# Ageing penalty of temperature fluctuations: a two-level profile

## Premises

- Damage $D$ adds up without recovery. It is quasi-static, following the instantaneous temperature $\theta(t)$:
$$\frac{dD}{dt}=r(\theta)=r_0\,e^{-E/k\theta},$$
with constant $r_0>0$, activation energy $E>0$ and Boltzmann constant $k$.
- Failure occurs at a fixed damage $D_c$.
- The profile is periodic, with mean $T$ and variance $s^2$; $\langle\cdot\rangle$ is the average over a period.
- Notation: $x=E/kT$, $\delta=s/T$, and the penalty $A=\langle r\rangle/r(T)$.

After each whole period $D=\langle r\rangle t$, so the lifetime is $D_c/\langle r\rangle$ to within one period. For a life of many periods, $\tau/\tau_0=1/A$, where $\tau_0$ is the lifetime at constant $T$.

## Two levels

Nonzero variance needs at least two temperatures. Spend half of each period at $T+s$ and half at $T-s$, with $0<\delta<1$:

$$A=\tfrac12\left[e^{x\delta/(1+\delta)}+e^{-x\delta/(1-\delta)}\right].$$

Over the common denominator $1-\delta^2$ the exponents have numerators $\pm x\delta-x\delta^2$. Hence

$$A=\exp\left(-\frac{x\delta^2}{1-\delta^2}\right)\cosh\left(\frac{x\delta}{1-\delta^2}\right).\tag{1}$$

The cosh exceeds 1 and comes from the spread of $1/\theta$. The exponential is below 1 because $\langle1/\theta\rangle=1/[T(1-\delta^2)]$ exceeds $1/T$.

Expand at fixed $x$:

$$A=1+\frac{x(x-2)}{2}\,\delta^2+\left(\frac{x^4}{24}-\frac{x^3}{2}+\frac{3x^2}{2}-x\right)\delta^4+O(\delta^6).\tag{2}$$

**Threshold.** Put $y=x\delta/(1-\delta^2)$. Then $A>1$ means $(\ln\cosh y)/y>\delta$. Since $\ln\cosh y$ is strictly convex and vanishes at $y=0$, the left side rises monotonically; its limits are 0 and 1. There is therefore one threshold $x_c$, above which life is shortened. Setting $A=1$ in (2) gives

$$x_c=2-\tfrac23\delta^2+O(\delta^4).$$

## General profile

Write $\theta=T(1+u)$, with $|u|$ bounded by a constant below 1. Taylor-expand $r$ about $T$ and average. The linear term drops out because $\langle u\rangle=0$:

$$A=A_2+\left(\frac{x^3}{6}-x^2+x\right)\langle u^3\rangle+O(\langle u^4\rangle),\tag{3}$$

$$A_2=1+\frac{s^2}{2}\frac{r''(T)}{r(T)}=1+\frac{s^2}{2}\left[\left(\frac{E}{kT^2}\right)^2-\frac{2E}{kT^3}\right].\tag{4}$$

Equation (4) equals $1+x(x-2)\delta^2/2$, the first two terms of (2). The two-level model thus reproduces the general second-order penalty: **in the limit of small fluctuations, life is shortened when $E>2kT$** and lengthened when $E<2kT$.

## Numbers

A model server processor runs at $T=350$ K with $s=8$ K and an assumed $E=0.6$ eV. Then $x=19.9$ and $\delta=0.0229$. Solving $A=1$ with (1) gives $x_c=1.99965$, so $x>x_c$.

The hot level, at 358 K, ages the device at 1.560 times the rate $r(T)$; the cold level, at 342 K, at 0.628 times that rate.

| Formula | $A$ | $\tau/\tau_0$ |
|---|---|---|
| Two levels, closed form (1) | 1.0939 | 0.9142 |
| General second order (4) | 1.0930 | 0.9149 |

The fluctuations remove 8.6% of the life projected at the mean temperature. The gap $A-A_2=8.65 \times 10^{-4}$ agrees with the $\delta^4$ term of (2), 8.63 × 10⁻⁴, to within 1%.

**Skewed profile.** Spend $1/10$ of the period at $T+3s$ and $9/10$ at $T-s/3$. Mean and variance are unchanged, but $\langle u^3\rangle=8\delta^3/3$. Averaging the two rates gives $A=1.1310$, against 1.1228 from (3) through third order. At equal variance, these short hot excursions cost more life than the symmetric profile.

The plot below shows $A$ against $s$ for both profiles at fixed $T=350$ K and $E=0.6$ eV, with the model processor's $s=8$ K marked. For small $s$ all curves follow the second-order penalty (4), which stays close to the symmetric result (1) over the whole range. The skewed profile rises increasingly far above both as $s$ grows, and the third-order term of (3) recovers only part of that excess.

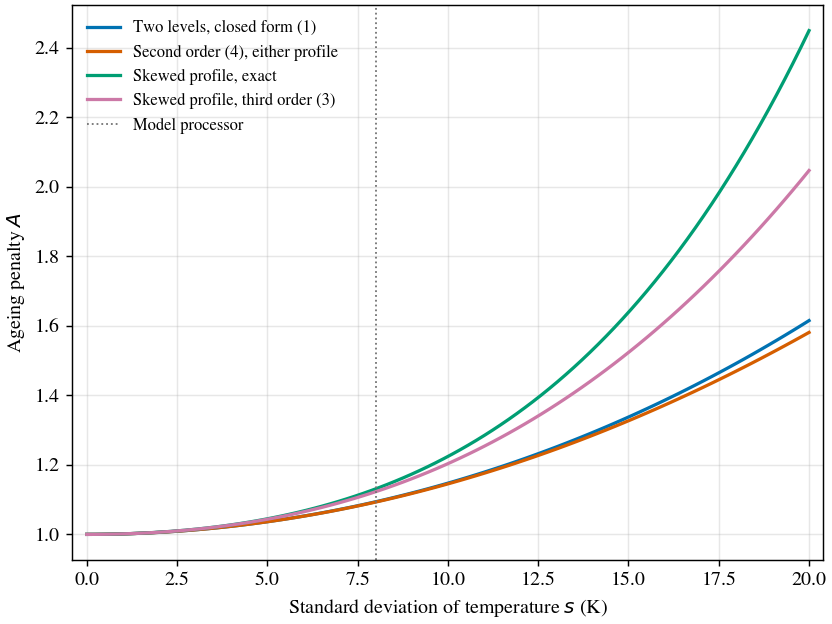

